# The SO(5) spectrum of $\Gamma_8\otimes(e+t_2)$ at equal coupling and its response to changed conditions

## Model

An electronic quartet $\Gamma_8$ at a site of cubic symmetry is described by an effective angular momentum $j=3/2$ with dimensionless matrices $j_x,j_y,j_z$. The five quadrupole matrices

$$\gamma_1=\frac{j_yj_z+j_zj_y}{\sqrt3},\quad \gamma_2=\frac{j_zj_x+j_xj_z}{\sqrt3},\quad \gamma_3=\frac{j_xj_y+j_yj_x}{\sqrt3},\quad \gamma_4=\frac{j_x^2-j_y^2}{\sqrt3},\quad \gamma_5=j_z^2-\frac54$$

obey $\gamma_a\gamma_b+\gamma_b\gamma_a=2\delta_{ab}$ and $\gamma_1\gamma_2\gamma_3\gamma_4\gamma_5=-1$. The first three transform as $t_2$, the last two as $e$.

The premises are these. The quartet is isolated from other electronic levels and couples linearly to one $t_2$ and one $e$ vibration. The five coordinates $Q_a$ are harmonic and share one mass $M$, one force constant $C$ and one coupling constant $V>0$. Then

$$H=\sum_{a=1}^5\left(\frac{P_a^2}{2M}+\frac{CQ_a^2}{2}+VQ_a\gamma_a\right)=\hbar\omega\left(-\frac12\nabla^2+\frac{q^2}{2}+k\,\gamma\cdot\mathbf q\right),\tag{1}$$

with $\omega=\sqrt{C/M}$, $q_a=Q_a\sqrt{M\omega/\hbar}$, $q=|\mathbf q|$, $\hat q=\mathbf q/q$ and

$$k=\frac{VM^{1/4}}{\hbar^{1/2}C^{3/4}}.$$

Since $(\gamma\cdot\mathbf q)^2=q^2$, there are two doubly degenerate adiabatic sheets, $\hbar\omega(q^2/2\pm kq)$. The lower one has its minimum on a four-sphere $S^4$ of radius $q=k$, that is $Q_0=V/C$. The depth of this trough is $E_{\rm JT}=k^2\hbar\omega/2=V^2/2C$.

## Statements

**1. Symmetry.** Let $L_{ab}=-i(q_a\partial_b-q_b\partial_a)$ and $\Sigma_{ab}=-\frac i4[\gamma_a,\gamma_b]$. The ten operators $J_{ab}=L_{ab}+\Sigma_{ab}$ generate SO(5) and commute with $H$. The states form irreducible representations of highest weight $(n+\frac12,\frac12)$, $n=0,1,2,\dots$, with degeneracy

$$d_n=\tfrac23(n+1)(n+2)(n+3)=4,\ 16,\ 40,\dots\tag{2}$$

**2. Radial equations.** The seniority $v$ is the degree of a spherical harmonic on $S^4$. Representation $n$ couples $v=n$, with radial function $f$, to $v=n+1$, with radial function $g$. With $\kappa=n+2$ and $\varepsilon=E/\hbar\omega$,

$$\begin{aligned}-\tfrac12f''+\left[\frac{q^2}{2}+\frac{\kappa(\kappa-1)}{2q^2}\right]f+kq\,g&=\varepsilon f,\\ -\tfrac12g''+\left[\frac{q^2}{2}+\frac{\kappa(\kappa+1)}{2q^2}\right]g+kq\,f&=\varepsilon g.\end{aligned}\tag{3}$$

Both functions vanish at $q=0$, and $\int_0^\infty(f^2+g^2)\,dq=1$. The levels $E_{nm}$ of each $n$ are numbered upward by $m=0,1,\dots$ The gap is defined as $\Delta=E_{10}-E_{00}$, from the lowest quartet to the lowest 16-fold level.

**3. Strong coupling.** The lower sheet carries an SU(2) monopole of unit charge. For $k\to\infty$ at fixed $n$ and $m$,

$$E_{nm}=-E_{\rm JT}+\hbar\omega\left[m+\frac12+\frac{(n+2)^2}{2k^2}+O(k^{-4})\right].\tag{4}$$

The term in $(n+2)^2$ is the energy of a rotor with moment of inertia $MQ_0^2$. The gap is

$$\Delta=\Delta_{\rm rot}\left[1+\frac{3}{2k^2}-\frac{19}{2k^4}+O(k^{-6})\right],\qquad \Delta_{\rm rot}=\frac{5\hbar\omega}{2k^2}=\frac{5\hbar^2}{2MQ_0^2}=\frac{5\hbar^2C^2}{2MV^2}.\tag{5}$$

**4. Any coupling.** The eigenvalues $\varepsilon$ of (3) are those of the symmetric tridiagonal matrix with indices $\ell=0,1,2,\dots$ and elements

$$A_{\ell\ell}=n+\ell+\frac52,\qquad A_{\ell,\ell+1}=k\sqrt{\frac{\ell+1+\kappa\,[1+(-1)^\ell]}{2}}.\tag{6}$$

For $k\to0$ this gives

$$\varepsilon_{n0}=\left(n+\tfrac52\right)(1-k^2)+O(k^4),\qquad \Delta=\hbar\omega\,[1-k^2+O(k^4)].\tag{7}$$

**5. Response exponents.** Let $s=-d\ln(\Delta/\hbar\omega)/d\ln k$, and let $S_X=\partial\ln\Delta/\partial\ln X$ with the other two of $V,M,C$ fixed. Then

$$S_V=-s,\qquad S_M=-\frac12-\frac s4,\qquad S_C=\frac12+\frac{3s}{4}.\tag{8}$$

**6. Strain.** Let a tetragonal strain add $h\gamma_5$ to $H$, with $|h|\ll\Delta$. To first order in $h$ the lowest quartet splits into two doublets shifted by $\pm Kh$, where

$$K=1-\tfrac85W,\qquad W=\int_0^\infty g^2\,dq\quad(n=m=0).\tag{9}$$

The limits are $K\simeq1-4k^2$ for small $k$ and $K\simeq\frac15+\frac{4}{5k^4}$ for large $k$.

## Question

A model deep acceptor in a cubic semiconductor binds a hole in a $\Gamma_8$ level that satisfies the premises. Its parameters are assumed: $\hbar\omega$ = 20 meV, $M$ = 28 amu, and either $V$ = 1 eV/Å (the strong centre) or $V$ = 0.02 eV/Å (the weak centre). All numbers below belong to this model.

The force constant is $C$ = 2.68 eV/Å². The strong centre has $k$ = 4.32, $Q_0$ = 0.373 Å, $E_{\rm JT}$ = 187 meV and $\Delta_{\rm rot}$ = 2.68 meV. The weak centre has $k$ = 0.0864.

In which direction, and by how much, do the low levels and their populations respond to each of the following changes, made one at a time?

- (a) The coupling $V$ rises by the fraction $\eta$ = 10 %.
- (b) A heavier isotope raises the mass to $M'$ = 30 amu.
- (c) The force constant $C$ rises by the same fraction $\eta$.
- (d) A tetragonal strain with $h$ = 0.1 meV is applied.
- (e) The strong centre is warmed from 10 K to 20 K.

## Answer by reasoning

**(a) Stronger coupling lowers the gap.** The trough deepens, but its depth is common to both levels and drops out of $\Delta$. Its radius grows in proportion to $V$, so the moment of inertia grows as $V^2$. By (5) the relative change of the gap in the strong centre is $(1+\eta)^{-2}-1$ = -17.4 %.

In the weak centre the gap is one vibrational quantum less the correction $k^2\hbar\omega$ of (7). The correction grows as $V^2$, and the relative change is $-k^2(2\eta+\eta^2)$ = -0.16 %.

**(b) A heavier mass lowers the gap.** The sheets, as functions of $Q_a$, do not contain $M$, so $Q_0$ and $E_{\rm JT}$ stay fixed. A rotor energy scales as $1/M$, which gives $M/M'-1$ = -6.7 % for the strong centre. A vibrational quantum scales as $M^{-1/2}$, which gives $\sqrt{M/M'}-1$ = -3.39 % for the weak centre.

**(c) A stiffer site raises the gap.** The radius $Q_0=V/C$ shrinks and the moment of inertia falls as $C^{-2}$. The strong centre changes by $(1+\eta)^2-1$ = +21.0 %. The weak centre follows $\omega$ and changes by $\sqrt{1+\eta}-1$ = +4.88 %.

**(d) Strain splits the quartet, and strong coupling reduces the splitting to one fifth.** Without coupling the splitting is $2h$ = 0.200 meV. On the lower sheet the distortion fixes the electronic quadrupole, and $\gamma_5$ has the mean value $-\hat q_5$ at the point $\hat q$. The quartet states are proportional to $(1-\gamma\cdot\hat q)\xi$, where $\xi$ is a constant spinor with $\gamma_5\xi=\pm\xi$. Their density on the sphere is proportional to $1\mp\hat q_5$.

The mean of $\gamma_5$ is therefore $\pm\langle\hat q_5^2\rangle=\pm\frac15$, because the five directions share $\hat q^2=1$ equally. The predicted splitting is $2h/5$ = 0.0400 meV for the strong centre and $2h(1-4k^2)$ = 0.1940 meV for the weak centre.

**(e) Warming fills the 16-fold level.** In thermal equilibrium the Boltzmann law and (2) give the ratio of the populations of the two levels,

$$\rho=\frac{d_1}{d_0}\,e^{-\Delta/k_BT}=4\,e^{-\Delta/k_BT}.\tag{10}$$

With $\Delta_{\rm rot}$ in place of $\Delta$, the ratio is predicted to rise from 0.179 to 0.845.

## Answer by calculation

The matrices (6) are cut off at 50 rows and diagonalised. At the largest coupling used, 120 rows give the same gap to one part in a million. For the strong centre the levels, measured from $-E_{\rm JT}+\hbar\omega/2$, are:

| $n$ | Degeneracy | Rotor term of (4), meV | From (6), meV |
|---|---|---|---|
| 0 | 4 | 2.14 | 2.31 |
| 1 | 16 | 4.82 | 5.10 |
| 2 | 40 | 8.57 | 8.86 |

All three lie below the first radial excitation $E_{01}$. The gap is $\Delta$ = 2.79 meV, larger than $\Delta_{\rm rot}$. The three terms of (5) give 2.82 meV, which is closer to it. The weak centre has $\Delta$ = 19.86 meV.

**Changes (a) to (c).** For each change, $\omega$ and $k$ are recomputed and the matrices for $n=0$ and $n=1$ are diagonalised again.

| Centre | Change | New $k$ | New $\Delta$, meV | Predicted, % | Calculated, % |
|---|---|---|---|---|---|
| strong | (a) $V$ | 4.75 | 2.30 | -17.4 | -17.4 |
| strong | (b) $M$ | 4.40 | 2.60 | -6.7 | -6.6 |
| strong | (c) $C$ | 4.02 | 3.37 | +21.0 | +20.7 |
| weak | (a) $V$ | 0.0950 | 19.83 | -0.16 | -0.14 |
| weak | (b) $M$ | 0.0879 | 19.18 | -3.39 | -3.41 |
| weak | (c) $C$ | 0.0804 | 20.85 | +4.88 | +4.98 |

All six predictions have the calculated sign and lie within one percentage point of the calculated change. For the strong centre a constant factor between $\Delta$ and $\Delta_{\rm rot}$ cancels from a relative change, so the error of a prediction comes from the variation of $\Delta/\Delta_{\rm rot}$. This quotient is 1.041 at the start, and 1.041, 1.041 and 1.039 after (a), (b) and (c).

Numerical differentiation of the gap gives $s$, and (8) then gives the response to infinitesimal changes. The two limiting rows follow from (7) and (5).

| Case | $S_V$ | $S_M$ | $S_C$ |
|---|---|---|---|
| $k\to0$ | 0 | −1/2 | 1/2 |
| weak centre | -0.014 | -0.503 | 0.510 |
| strong centre | -1.986 | -0.996 | 1.989 |
| $k\to\infty$ | −2 | −1 | 2 |

Eliminating $s$ from (8) gives $S_V=4S_M+2$ and $S_C=-3S_M-1$. Within the model the isotope response thus fixes the other two at any coupling.

The coupling $k$ alone determines $\Delta/\hbar\omega$, and the figure compares values from (6) with the limiting laws $\Delta=\hbar\omega$ and $\Delta=\Delta_{\rm rot}$ on logarithmic axes, where the slope is $-s$. The weak centre lies on the vibrational plateau and the strong centre on the rotor branch of slope $-2$, which is why the limits predict their responses so well. Near $k$ = 1.58, where the two laws meet, the calculated gap lies below both.

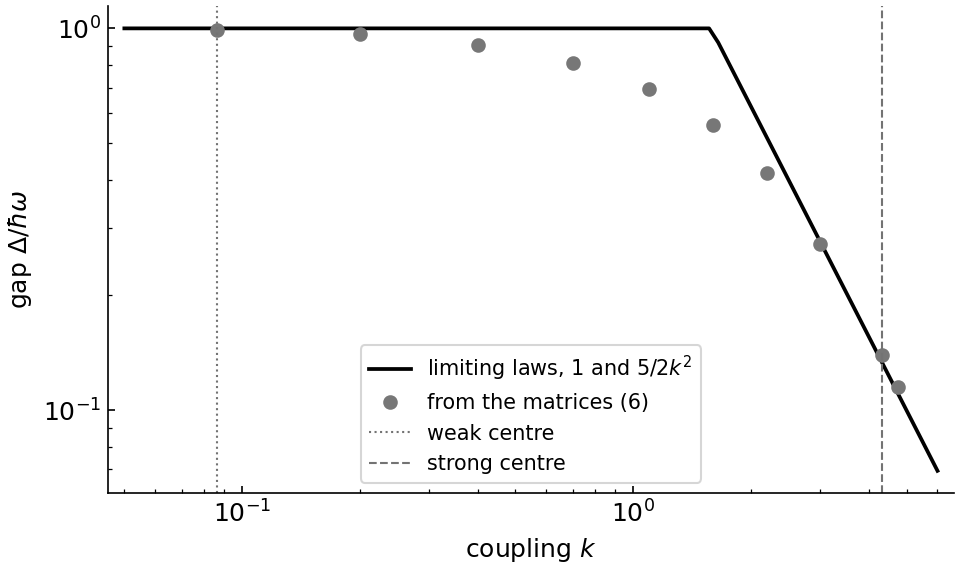

**Change (d).** The weight $W$ is that of the components with odd $\ell$ in the lowest eigenvector of (6) for $n=0$. The strong centre has $W$ = 0.4984 and $K$ = 0.2026, slightly above $\frac15$, and its splitting is 0.0405 meV. The weak centre has $W$ = 0.0178 and $K$ = 0.972, and its splitting is 0.1943 meV. In both centres $h$ is less than a tenth of $\Delta$.

**Change (e).** With the calculated gap, (10) gives a rise of $\rho$ from 0.157 to 0.793. Both values lie below the predictions because $\Delta>\Delta_{\rm rot}$. The two levels are equally populated at $T=\Delta/(k_B\ln4)$ = 23.4 K. Under (a), (b) and (c) this temperature changes by the same percentages as the gap.

## Proofs

### Symmetry and degeneracy

The definition of $L_{ab}$ and the anticommutation rule give

$$[L_{ab},q_c]=-i(q_a\delta_{bc}-q_b\delta_{ac}),\qquad[\Sigma_{ab},\gamma_c]=-i(\gamma_a\delta_{bc}-\gamma_b\delta_{ac}).$$

The two sets rotate $\mathbf q$ and $\gamma$ in the same way and commute with each other, so their sums obey the commutation rules of SO(5). The commutators of $L_{ab}$ and $\Sigma_{ab}$ with $\gamma\cdot\mathbf q$ are $\mp i(q_a\gamma_b-q_b\gamma_a)$ and cancel. The oscillator part of (1) is rotationally invariant, hence $[J_{ab},H]=0$.

Define $D=\sum_a\gamma_a\partial_a$. It commutes with $J_{ab}$ and satisfies

$$D^2=\nabla^2,\qquad D\,(\gamma\cdot\mathbf q)+(\gamma\cdot\mathbf q)\,D=5+2q\,\partial_q.$$

Let $p$ be a four-component homogeneous polynomial of degree $n$ with $Dp=0$, and let $d_n$ be the number of independent such polynomials. The first identity shows that $p$ is harmonic. The second gives $D(\gamma\cdot\mathbf q)p=(2n+5)p$, so $(\gamma\cdot\mathbf q)p$ is harmonic too, with degree $n+1$.

These two kinds span all harmonic spinors. If $Y$ is harmonic of degree $v$, then $DY$ has degree $v-1$ and is annihilated by $D$. The remainder $Y-(\gamma\cdot\mathbf q)DY/(2v+3)$ is annihilated by $D$ as well. There are $(v+1)(v+2)(2v+3)/6$ scalar harmonics of degree $v$ in five dimensions, so

$$d_v+d_{v-1}=\tfrac23(v+1)(v+2)(2v+3),\qquad d_{-1}=0.$$

The solution of this recursion is (2).

To identify the representation, take the constant spinor $\xi$ with $\Sigma_{12}=\Sigma_{34}=\frac12$. It obeys $(\gamma_1+i\gamma_2)\xi=0$, so $D$ annihilates $(q_1+iq_2)^n\xi$. This polynomial has $(J_{12},J_{34})=(n+\frac12,\frac12)$, the highest weight available at degree $n$. Weyl's dimension formula for the weight $(l_1,l_2)$,

$$\tfrac16(2l_1+3)(2l_2+1)(l_1+l_2+2)(l_1-l_2+1),$$

equals $d_n$ here. The polynomials $p$ therefore form a single irreducible representation.

### Radial equations

Let $\chi=p(\hat q)$ be normalised on the unit sphere. The matrix $\gamma\cdot\hat q$ is unitary, commutes with $J_{ab}$ and exchanges $\chi$, of seniority $n$, with $(\gamma\cdot\hat q)\chi$, of seniority $n+1$. Write

$$\Psi=q^{-2}\,[f(q)+g(q)\,\gamma\cdot\hat q]\,\chi.$$

For a spherical harmonic $Y_v$ in five dimensions,

$$\nabla^2(q^{-2}fY_v)=q^{-2}\left[f''-\frac{v(v+3)+2}{q^2}f\right]Y_v.$$

The numerator equals $\kappa(\kappa-1)$ for $v=n$ and $\kappa(\kappa+1)$ for $v=n+1$. The coupling $kq\,\gamma\cdot\hat q$ exchanges the two angular functions, and (3) follows.

### Strong coupling

The combinations $u_\pm=(f\pm g)/\sqrt2$ are the amplitudes on the upper and lower sheet. They obey

$$-\tfrac12u_\pm''+\left[\frac{q^2}{2}\pm kq+\frac{\kappa^2}{2q^2}\right]u_\pm-\frac{\kappa}{2q^2}\,u_\mp=\varepsilon u_\pm.\tag{11}$$

Put $q=k+x$. The equation for $u_-$ describes a unit oscillator in $x$, lowered by $k^2/2$ and perturbed by

$$\frac{\kappa^2}{2(k+x)^2}=\frac{\kappa^2}{2k^2}-\frac{\kappa^2x}{k^3}+\frac{3\kappa^2x^2}{2k^4}-\frac{2\kappa^2x^3}{k^5}+\frac{5\kappa^2x^4}{2k^6}-\dots$$

The oscillator functions decay as a Gaussian toward the boundary $x=-k$, which therefore adds no power of $1/k$. The constant term is the rotor energy in (4).

For $m=0$ the moments are $\langle x^2\rangle=\frac12$ and $\langle x^4\rangle=\frac34$, and the even powers contribute $3\kappa^2/4k^4+15\kappa^2/8k^6$ in first order. The linear term contributes $-\kappa^4/2k^6$ in second order. At the trough the upper sheet lies higher by $2k^2$ and is coupled by $-\kappa/2k^2$. To leading order this gives $u_+=\kappa u_-/4k^4$ and a shift $-\kappa^2/8k^6$. The sum is

$$\varepsilon_{n0}=-\frac{k^2}{2}+\frac12+\frac{\kappa^2}{2k^2}+\frac{3\kappa^2}{4k^4}+\frac{7\kappa^2-2\kappa^4}{4k^6}+O(k^{-8}).$$

The difference between $\kappa=3$ and $\kappa=2$ is (5).

### The monopole

The projector on the lower sheet is $\Pi=(1-\gamma\cdot\hat q)/2$. Define its Berry curvature on the unit sphere by $F_{ab}=-i\,\Pi[\partial_a\Pi,\partial_b\Pi]\Pi$. By symmetry it is enough to evaluate it at the pole $\hat q_5=1$, where $\partial_a\Pi=-\gamma_a/2$ for $a=1,\dots,4$. There $F_{ab}=\Pi\Sigma_{ab}\Pi$.

On the lower sheet at the pole $\gamma_5=-1$, so $\gamma_1\gamma_2\gamma_3\gamma_4=1$. It follows that $F_{12}=-F_{34}$, $F_{23}=-F_{14}$ and $F_{31}=-F_{24}$. The three independent components are spin-$\frac12$ matrices, and the field is an SU(2) field.

Each of the 24 nonzero terms of $\epsilon_{abcd}\,{\rm tr}(F_{ab}F_{cd})$ equals $-\frac12$, and the sphere has the area $8\pi^2/3$. The charge, which is the magnitude of the second Chern number, is

$$\left|\frac1{32\pi^2}\int\epsilon_{abcd}\,{\rm tr}(F_{ab}F_{cd})\,dS\right|=\frac{12}{32\pi^2}\cdot\frac{8\pi^2}{3}=1.$$

The rotor energy can be divided accordingly. The angular state $\psi=(1-\gamma\cdot\hat q)\chi/\sqrt2$ has equal weights of the two seniorities, so the mean of $v(v+3)$ is $n^2+4n+2$. Its gradient has the orthogonal parts $\Pi\,\partial_a\psi$ and $(\partial_a\Pi)\psi$. The second part contributes $4\cdot\frac14=1$, the diagonal correction to the Born–Oppenheimer energy. The first contributes the remaining $n^2+4n+1$, the kinetic term in the monopole field. With the contribution of the radial factor $q^{-2}$, the mean of $v(v+3)+2$ is $(n+2)^2$.

### The tridiagonal matrix

At $k=0$ the solutions of (3) have energies $2r+v+\frac52$, with $r=0,1,\dots$ In terms of Laguerre polynomials $\mathcal L$ and the gamma function they are

$$R_{rv}=(-1)^r\sqrt{\frac{2\,r!}{\Gamma(r+v+\frac52)}}\;q^{v+2}e^{-q^2/2}\mathcal L_r^{(v+3/2)}(q^2).$$

The identity $\mathcal L_r^{(\alpha)}=\mathcal L_r^{(\alpha+1)}-\mathcal L_{r-1}^{(\alpha+1)}$ gives

$$qR_{rn}=\sqrt{r+n+\tfrac52}\;R_{r,n+1}+\sqrt r\;R_{r-1,n+1}.$$

Numbering $R_{rn}$ by $\ell=2r$ and $R_{r,n+1}$ by $\ell=2r+1$ yields (6). The state $\ell=0$ has the single neighbour $\ell=1$, one unit higher. Its second-order shift is $-A_{01}^2=-k^2(n+\frac52)$, which proves (7).

### Response exponents

By (1), $\Delta/\hbar\omega$ is a function of the single variable $k$. Hence $d\ln\Delta=d\ln\omega-s\,d\ln k$. Inserting $\omega\propto C^{1/2}M^{-1/2}$ and $k\propto VM^{1/4}C^{-3/4}$ gives (8).

### Strain

For $n=0$ the spinor $\chi$ is constant. In the matrix elements of $\gamma_5$ between the four states $\Psi$, the terms in $fg$ are odd in $\hat q$ and average to zero. The term in $g^2$ contains

$$(\gamma\cdot\hat q)\,\gamma_5\,(\gamma\cdot\hat q)=2\hat q_5\,\gamma\cdot\hat q-\gamma_5,$$

whose average is $-\frac35\gamma_5$, since $\langle\hat q_a\hat q_b\rangle=\delta_{ab}/5$. Within the quartet the perturbation is therefore $h(1-W-\frac35W)\gamma_5$. The eigenvalues of $\gamma_5$ are $\pm1$, each twice, which proves (9).

For small $k$ the amplitude of $\ell=1$ is $-A_{01}$, so $W\simeq\frac52k^2$ and $K\simeq1-4k^2$. For large $k$, equation (11) gave $u_+\simeq u_-/2k^4$ at $\kappa=2$. Then $W=\frac12-\int u_+u_-\,dq\simeq\frac12-\frac1{2k^4}$ and $K\simeq\frac15+\frac4{5k^4}$.